\section*{Capillarity and the dissolution time of a metal precipitate}

An isolated spherical precipitate of radius $r$ dissolves into a matrix whose dissolved-metal concentration far away is held at $C$. Let $C_{\mathrm{eq}}$ be the solubility at a flat interface, with $0\le C<C_{\mathrm{eq}}$, let $D$ be the diffusivity of the metal, and let $\Omega$ be the precipitate volume per metal atom. The assumption examined here is that capillarity can be neglected.

\subsection*{Where the assumption enters}

For $\Omega C_{\mathrm{eq}}\ll 1$ the diffusion field is taken as quasi-steady. With concentration $C_r$ at the interface, the field at distance $\rho$ from the centre is $C+(C_r-C)\,r/\rho$, so $4\pi D r(C_r-C)$ atoms leave per unit time. The precipitate holds $4\pi r^3/(3\Omega)$ metal atoms, hence
\begin{equation}
\frac{dr}{dt}=-\frac{D\Omega\,(C_r-C)}{r}.
\label{eq:rate}
\end{equation}
Neglecting capillarity means setting $C_r=C_{\mathrm{eq}}$ at every radius. Integration from the initial radius $r_0$ then gives
\begin{equation}
r^2=r_0^2-2D\Omega(C_{\mathrm{eq}}-C)t,\qquad
t_0=\frac{r_0^2}{2D\Omega(C_{\mathrm{eq}}-C)},
\label{eq:plain}
\end{equation}
where $t_0$ is the dissolution time.

\subsection*{The first correction}

Let the interface have an isotropic free energy $\gamma$ per area, and let the matrix be free of strain and its host atoms be at fixed chemical potential. Adding one metal atom to the precipitate enlarges the interface by $2\Omega/r$, which raises the metal's chemical potential by $2\gamma\Omega/r$. For an ideal dilute solution, equilibrium at the interface requires
\begin{equation}
C_r=C_{\mathrm{eq}}\,e^{\ell/r},\qquad \ell=\frac{2\gamma\Omega}{k_{\mathrm B}T}.
\end{equation}
Define $s=C_{\mathrm{eq}}/(C_{\mathrm{eq}}-C)\ge 1$. With Eq.~(\ref{eq:rate}) continued to $r=0$, the dissolution time becomes
\begin{equation}
t_{\mathrm d}=\frac{2t_0}{r_0^2}\int_0^{r_0}\frac{r\,dr}{1+s(e^{\ell/r}-1)}.
\label{eq:full}
\end{equation}
Subtracting this from $t_0$ gives
\begin{equation}
t_0-t_{\mathrm d}=\frac{2t_0}{r_0^2}\int_0^{r_0}
\frac{r\,s(e^{\ell/r}-1)}{1+s(e^{\ell/r}-1)}\,dr.
\end{equation}
Since $s\ge1$, the denominator is at least $e^{\ell/r}$, so the integrand is at most $rs(1-e^{-\ell/r})\le s\ell$. Divided by $\ell$, it tends to $s$ at each fixed $r>0$ as $\ell\to0$. By dominated convergence the integral is $s\ell r_0$ to first order, and
\begin{equation}
t_{\mathrm d}\simeq t_0\left(1-\frac{2s\ell}{r_0}\right)
=t_0\left[1-\frac{4\gamma\Omega}{k_{\mathrm B}T\,r_0}\,
\frac{C_{\mathrm{eq}}}{C_{\mathrm{eq}}-C}\right].
\label{eq:first}
\end{equation}
Capillarity shortens the dissolution. The fractional correction grows as $1/r_0$ and as $C$ approaches $C_{\mathrm{eq}}$. The bound on the integrand shows that the first-order term does not underestimate the shortening.

\subsection*{Size for an iron-rich particle in silicon}

Consider a model particle of diameter 100 nm inside a silicon grain at 1000 $^\circ$C. The assumed parameters are $\gamma=$ 0.5 J/m$^2$, $\Omega=$ 0.04 nm$^3$, $D=$ 2.0 × 10⁻⁶ cm$^2$/s, $C_{\mathrm{eq}}=$ 4.0 × 10¹⁴ cm$^{-3}$ and $C=$ 1.0 × 10¹⁴ cm$^{-3}$. They give $\Omega C_{\mathrm{eq}}=$ 1.6 × 10⁻⁸, $\ell=$ 2.28 nm and $s=$ 1.33.

Without capillarity, Eq.~(\ref{eq:plain}) yields $t_0=$ 521 s. The first correction in Eq.~(\ref{eq:first}) removes 12.1 \% of this time and leaves 458 s. Numerical integration of Eq.~(\ref{eq:full}) gives 466 s, a shortening of 10.6 \%. These values belong to the model with its assumed parameters.

The fractional shortening $1-t_{\mathrm d}/t_0$ is plotted against the initial diameter $2r_0$ for $C=C_{\mathrm{eq}}/4$, as above, and for $C=3C_{\mathrm{eq}}/4$, with the temperature held at 1000 $^\circ$C and $\gamma$, $\Omega$ and $C_{\mathrm{eq}}$ at the values above. It falls as the particle becomes larger and is greater at the higher $C$. The first-order result lies above the full one, and the gap between them closes towards large diameters.

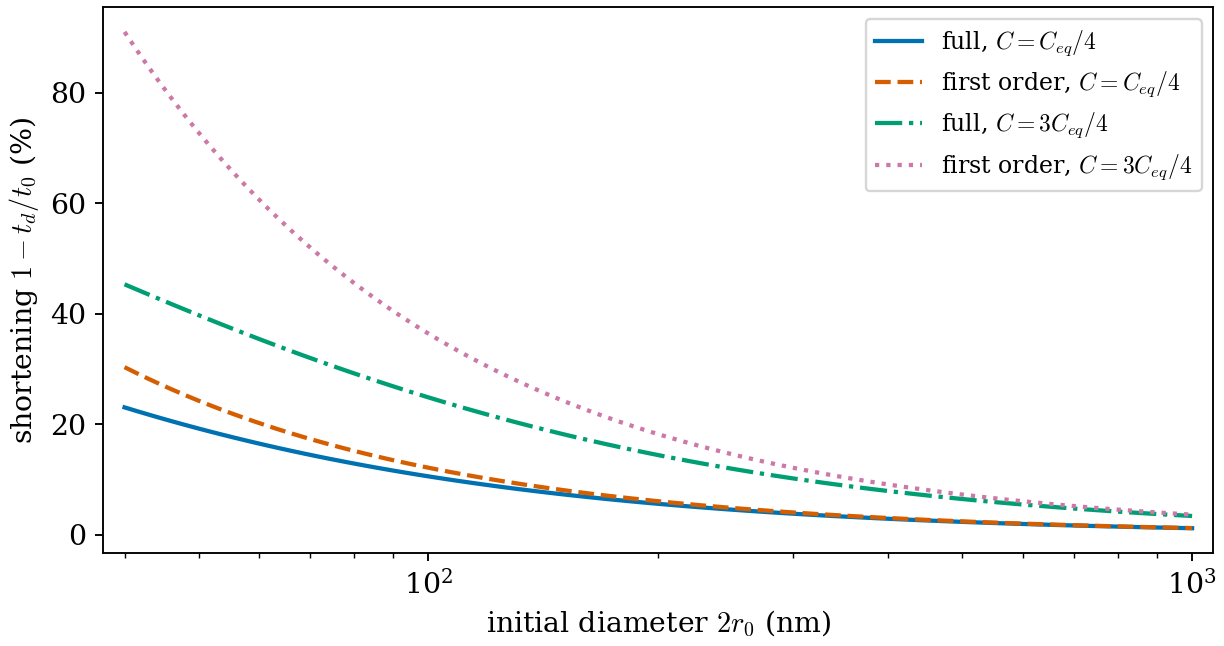

